Coalescence of a bond point and a ring point: the fold catastrophe

1. Conventions and premises

I want the laws by which a bond critical point and a ring critical point of the electron density ρ approach each other and vanish as the nuclei move. A critical point is a point where ∇ρ = 0. I order the eigenvalues of the Hessian H of ρ as λ₁ ≤ λ₂ ≤ λ₃. A bond point has λ₂ < 0 < λ₃ and a ring point has λ₁ < 0 < λ₂, so the two differ in the sign of λ₂, which I call the soft eigenvalue. The bond path consists of the two steepest-ascent lines that leave a bond point along the eigenvector of λ₃. The ellipticity is ε = λ₁/λ₂ − 1, evaluated at a bond point.

The nuclei move along a path labelled by one real parameter μ. I make three premises.

P1. The density ρ(r, μ) is infinitely differentiable in r and μ near r = r₀, μ = 0. This excludes a nuclear cusp at r₀.

P2. At μ = 0 the point r₀ is critical, and its Hessian has eigenvalues Λ₁ < 0, zero and Λ₃ > 0, with orthonormal eigenvectors e₁, e₂, e₃. I keep these vectors fixed, write r = r₀ + ξe₂ + η₁e₁ + η₃e₃, and call ξ = η₁ = η₃ = μ = 0 the singular point.

P3. At the singular point the derivatives τ = ∂³ρ/∂ξ³ and g = −∂²ρ/∂ξ∂μ are both nonzero.

Reversing e₂ changes the signs of both τ and g, while reversing μ changes the sign of g and leaves τ alone. I can therefore choose the directions so that τ > 0 and g > 0.

2. Removing the two stiff directions

I collect η = (η₁, η₃) and split the Hessian into the block K of second derivatives in η, the column v of mixed derivatives ∂²ρ/∂ξ∂η, and the number ∂²ρ/∂ξ². At the singular point P2 gives K = diag(Λ₁, Λ₃) and v = 0. Since K is invertible there, the implicit function theorem gives a unique smooth local solution η = N(ξ, μ) of the two equations ∂ρ/∂η = 0. Differentiating these equations with respect to ξ gives v + K ∂N/∂ξ = 0, so

∂N/∂ξ = −K⁻¹v,   (1)

which vanishes at the singular point.

I define the reduced density f(ξ, μ) = ρ(ξ, N(ξ, μ), μ) and use primes for its ξ-derivatives at fixed μ. The chain rule, with ∂ρ/∂η = 0 and (1), gives

f′ = ∂ρ/∂ξ,   f″ = ∂²ρ/∂ξ² − vᵀK⁻¹v,   (2)

with the right-hand sides taken at η = N. The critical points of ρ near r₀ thus correspond one to one to the zeros of f′.

When I differentiate f″ once more, every term other than ∂³ρ/∂ξ³ contains a factor v or ∂N/∂ξ, and both vanish at the singular point. Likewise ∂f′/∂μ = ∂²ρ/∂ξ∂μ + vᵀ∂N/∂μ loses its second term there. At the singular point I am left with

f′ = 0,   f″ = 0,   f‴ = τ,   ∂f′/∂μ = −g.   (3)

3. The normal form

Taylor's theorem and (3) give

f(ξ, μ) = f(0, μ) + τξ³/6 − gμξ + O(ξ⁴, μξ², μ²ξ).   (4)

For ξ of order √μ the two displayed terms in ξ are of order μ^(3/2), and the remainder is of order μ². With the scaled variables x = (τ/2)^(1/3) ξ and u = (2/τ)^(1/3) gμ, the displayed terms become

τξ³/6 − gμξ = x³/3 − ux.   (5)

This is the normal form of the fold. Its derivative x² − u has two zeros x = ±√u for u > 0, a double zero for u = 0 and no real zero for u < 0.

4. Positions of the two points

I now keep the remainder in (4), to show that it does not change this count and to find the order of the corrections. Because ∂f′/∂μ ≠ 0, the implicit function theorem says that the zeros of f′ near the singular point form a single smooth curve μ = m(ξ), with m(0) = 0. Differentiating f′(ξ, m(ξ)) = 0 once at ξ = 0 and using (3) gives m′(0) = 0. Differentiating twice gives τ − g m″(0) = 0.

Hence m(ξ) = ξ²k(ξ), where k is smooth and k(0) = τ/(2g) > 0. The variable s = ξ√k(ξ) has nonzero slope at ξ = 0, so I can use it as the coordinate along the curve. With w = √(2g/τ),

μ = s²,   ξ = ws + O(s²),   r(s) = r₀ + ws e₂ + O(s²).   (6)

The last form follows because N has no term linear in ξ, by (1), and its term linear in μ is of order s².

For small μ < 0 there is no critical point near r₀. For small μ > 0 there are two, at s = ±√μ, which is x = ±√u to leading order. The even powers of s cancel in r(s) − r(−s), so the distance between the two points is

L = 2√(2gμ/τ) [1 + O(μ)].   (7)

5. The soft eigenvalue

The Schur formula for a block determinant, with (2), gives det H = f″ det K at each critical point. Since det H = λ₁λ₂λ₃ as well,

λ₂ = f″ det K/(λ₁λ₃).   (8)

The three eigenvalues are distinct at the singular point, so each is a smooth function of s. Both det K and λ₁λ₃ equal Λ₁Λ₃ at s = 0, and their ratio is 1 + O(s). From (4) and (6), f″ = τws + O(s²), and τw = √(2gτ). Therefore

λ₂ = ±√(2gτμ) [1 + O(√μ)]   at s = ±√μ.   (9)

By continuity λ₁ stays negative and λ₃ stays positive. The point at x = −√u is thus the bond point, and the point at x = +√u is the ring point. In the scaled variable the leading term of (9) is ±2(τ/2)^(2/3) √u, which is the curvature 2x of the normal form multiplied by (dx/dξ)².

One bond point and one ring point disappear together. The alternating count, maxima − bond points + ring points − minima, is therefore the same on both sides of μ = 0.

6. The density difference

Let D(s) = f(ξ(s), s²) be the density at the critical point labelled by s. Since f′ = 0 along the curve, dD/ds = (∂f/∂μ) dμ/ds, with μ = s². By (3) and (6), ∂f/∂μ = C − gws + O(s²), where C is its value at the singular point. Integration gives

D(s) = D(0) + Cs² − (2/3)gws³ + O(s⁴).

I define Δρ as the density at the bond point minus that at the ring point, Δρ = D(−√μ) − D(√μ). The even powers cancel, including the common drift Cμ, and

Δρ = (4/3) g √(2g/τ) μ^(3/2) [1 + O(μ)] = (4/3) u^(3/2) [1 + O(u)].   (10)

The bond point has the higher density of the two.

7. The ellipticity

At the bond point λ₁ = Λ₁ + O(√μ), and λ₂ is given by (9) with the lower sign. Both are negative, so

ε = |Λ₁|/√(2gτμ) + O(1).   (11)

The leading term equals |Λ₁|/[2(τ/2)^(2/3) √u] and diverges as u^(−1/2). The subtracted 1 in the definition of ε belongs to the O(1) term. The divergence comes from the vanishing of λ₂, while λ₁ stays finite.

I can also eliminate μ. Let Δλ be λ₂ at the ring point minus λ₂ at the bond point. This difference is odd in s, so Δλ = 2√(2gτμ) [1 + O(μ)]. Combining it with (7), (10) and (11) gives

12Δρ/(Δλ L²) = 1 + O(μ),   εL = 2|Λ₁|/τ + O(√μ).   (12)

Neither leading term contains g, so neither depends on how fast the nuclear path crosses the singularity. Equations (7) and (9) to (12) hold under P1 to P3 as μ tends to zero from above.

8. What a mirror plane changes

In a metal–ethylene unit I call the structure a ring when a ring point is flanked by two bond points between metal and ligand. I call it T-shaped when a bond path runs from the metal to the C–C bond point. If the metal stays on the perpendicular bisector of the C–C segment, a mirror plane exchanges the two carbons, and I must check P3 again.

Suppose that P1 and P2 hold, that ρ has this mirror symmetry for every μ, that r₀ lies in the mirror plane, and that e₂ is normal to it. Then ρ is even in ξ, which forces τ = g = 0 and violates P3. By its uniqueness N is even in ξ, and so is f. The expansion replacing (4) is

f(ξ, μ) = f(0, μ) + κμξ²/2 − Qξ⁴/24 + O(μ²ξ², μξ⁴, ξ⁶),   (13)

where I take κ > 0 and Q > 0 as the premise replacing P3. This is the symmetric section of the cusp catastrophe.

Equation (8) did not use P3 and still applies. To leading order, the critical point at ξ = 0 has λ₂ = κμ, so it is a ring point for μ > 0 and a bond point for μ < 0. For μ > 0 there are two further zeros of f′, at ξ² = 6κμ/Q. They are bond points with λ₂ = −2κμ, and their density exceeds that of the ring point by 3κ²μ²/(2Q).

In the symmetric change three points thus merge into one, with λ₂ ∝ μ, Δρ ∝ μ² and ε ∝ 1/μ. To obtain a fold in the illustration, I break the mirror symmetry by slipping the metal along the C–C direction.

9. Numerical illustration: a model metal–ethylene density

I use Cartesian coordinates (X, Y, Z), put the carbons at (±d, 0, 0) and the metal at (δ, 0, h), and omit the hydrogens. The model density is a sum of three Gaussians centred at these positions Rᵢ:

ρ = Σ ρᵢ,   ρᵢ = Aᵢ exp(−aᵢ|r − Rᵢ|²).   (14)

For each carbon I assume Aᵢ = A = 2 Å⁻³ and aᵢ = a = 2 Å⁻². For the metal I assume Aᵢ = B = 50 Å⁻³ and aᵢ = b = 4 Å⁻². I also assume d = 0.7 Å. All the numbers below belong to this model, which satisfies P1 everywhere.

I write ρ_M for the metal term and ρ_E for the sum of the two carbon terms,

ρ_E = A[exp(2adX) + exp(−2adX)] exp[−a(X² + Y² + Z² + d²)].

The condition ∇ρ = −2Σ aᵢρᵢ(r − Rᵢ) = 0 makes each critical point the mean of the three centres with weights aᵢρᵢ, so it lies in the plane Y = 0. Let W = 2(aρ_E + bρ_M) be twice the total weight and p = 2bρ_M/W the metal's share, with 0 < p < 1. The difference of the two carbon terms divided by their sum is t = tanh(2adX). The weighted mean is then

Z = ph,   X = pδ + (1 − p)td.   (15)

Taking the logarithm of p/(1 − p) = bρ_M/(aρ_E) and inserting Z = ph gives

h²[ap² − b(1 − p)²] = ln[p/(1 − p)] + ln[2aA cosh(2adX)/(bB)] + b(X − δ)² − a(X² + d²).   (16)

With I the unit matrix, the Hessian is

H = Σ 4aᵢ²ρᵢ (r − Rᵢ)(r − Rᵢ)ᵀ − W I.   (17)

The sum is positive semidefinite and annihilates the Y direction when Y = 0. Hence λ₁ = −W, and λ₂ and λ₃ are the eigenvalues of the XZ block.

The symmetric reference, δ = 0. On the Z axis the second equation of (15) holds for every p, and (17) gives ∂²ρ/∂X² = W[2ad²(1 − p) − 1]. This curvature vanishes at p₁ = 1 − 1/(2ad²) = 0.490, which by (16) corresponds to the height h₁ = 2.748 Å. At 0.001 Å below h₁ I find a ring point on the axis and two bond points at X = ±0.00709 Å. The ratio of their soft eigenvalue to that of the ring point is −2.000, to be compared with the limit −2 from (13).

On the axis, the difference of the two sides of (16) is stationary in p where 2h²p(1 − p)[ap + b(1 − p)] = 1. This product is strictly log-concave and takes any value at most twice, so by Rolle's theorem the axis carries at most three critical points. At h = 3 Å, above h₁, I find all three: the C–C bond point, a bond point at Z = 1.52 Å with positive curvature along the axis, and the maximum at the metal. By symmetry the gradient on the axis points along it. The bond path of the middle point therefore joins the metal to the C–C bond point, and the graph is T-shaped.

The slipped metal, δ = 0.02 Å. Now (15) gives p = (td − X)/(td − δ), and (16) gives h as an explicit function of the coordinate X of a critical point. On the side of the farther carbon, X < 0, this function has a local maximum

h₀ = 2.1884 Å,   at X₀ = −0.1103 Å, Z₀ = 0.9463 Å.

Two solutions meet there as h rises, so I set μ = h₀ − h. Diagonalising (17) at this point gives Λ₁ = −1.81 Å⁻⁵, a zero eigenvalue and Λ₃ = 11.7 Å⁻⁵, which confirms P2. The soft eigenvector e₂ has components e_X = 0.993 and e_Z = −0.121.

I put nᵢ = e₂·(r₀ − Rᵢ), with n_M its value for the metal. Differentiating (14) along e₂, and using ∂/∂μ = −∂/∂h, gives

τ = Σ ρᵢ(12aᵢ²nᵢ − 8aᵢ³nᵢ³),   g = 2bρ_M[e_Z + 2bn_M(h₀ − Z₀)].   (18)

The values are τ = 3.52 Å⁻⁶ and g = 0.0635 Å⁻⁵. Both are positive, so P3 holds with my sign convention.

For comparison with the fold laws I solve (15) and (16) for the two points at three values of μ, and evaluate (14) and (17) there without any expansion. With λ₂ taken at the bond point, the results are:

μ = 0.01 Å:  L = 0.0380 Å,  λ₂ = −0.0718 Å⁻⁵,  Δρ = 1.67 × 10⁻⁵ Å⁻³,  ε = 24.8
μ = 0.001 Å:  L = 0.0120 Å,  λ₂ = −0.0215 Å⁻⁵,  Δρ = 5.10 × 10⁻⁷ Å⁻³,  ε = 83.3
μ = 0.0001 Å:  L = 0.00380 Å,  λ₂ = −0.00672 Å⁻⁵,  Δρ = 1.61 × 10⁻⁸ Å⁻³,  ε = 268

Dividing L, λ₂, Δρ and ε by the leading terms of (7), (9), (10) and (11), in that order, gives:

μ = 0.01 Å:  1.0022,  1.0743,  1.0411,  0.9194
μ = 0.001 Å:  1.0002,  1.0156,  1.0040,  0.9757
μ = 0.0001 Å:  1.0000,  1.0042,  1.0004,  0.9925

At the smallest μ the combination 12Δρ/(Δλ L²) is 1.0000, against the limit 1 in (12). The product εL is 1.02 Å, against the limit 2|Λ₁|/τ = 1.02 Å.

Equation (9) says that the soft eigenvalues of the two points vanish as ±√(2gτμ), and the figure compares these leading terms with λ₂ of the full model at the fixed slip δ = 0.02 Å. As μ falls to zero, the positive branch of the ring point and the negative branch of the bond point meet with a vertical tangent. The fold law becomes exact in this limit, while at μ = 0.01 Å the magnitude of λ₂ at the bond point exceeds it by 7.4 percent.

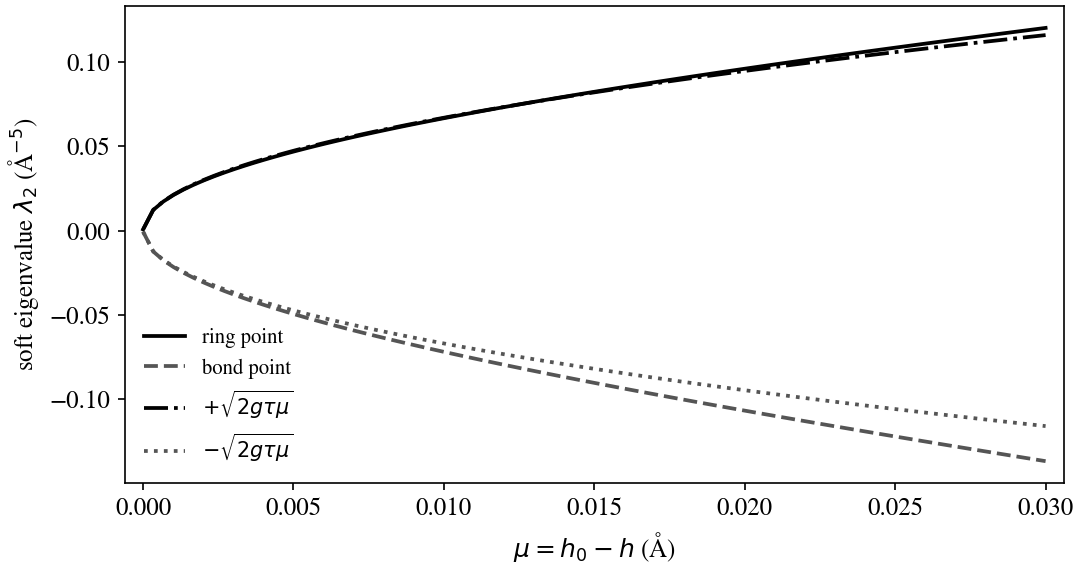

At h = h₀ the bond point on the side of the nearer carbon lies at X = 0.235 Å, Z = 0.962 Å, and the C–C bond point lies at the negative coordinate X = −6.6 × 10⁻⁹ Å. Both have nonsingular Hessians, so both persist just above h₀. On the plane X = 0 I have ∂ρ/∂X = 2bδρ_M > 0, so no ascent line can cross from X > 0 to X < 0. The path of the surviving metal–ligand bond point therefore cannot end on the C–C bond point.

In this model the centred ring turns into the T-shaped graph by a merger of three points at h₁ = 2.748 Å. With the slip of 0.02 Å the ring opens by a fold at h₀ = 2.188 Å, losing its ring point and the bond point on the side of the farther carbon, and the surviving bond path stays on the side of the nearer carbon.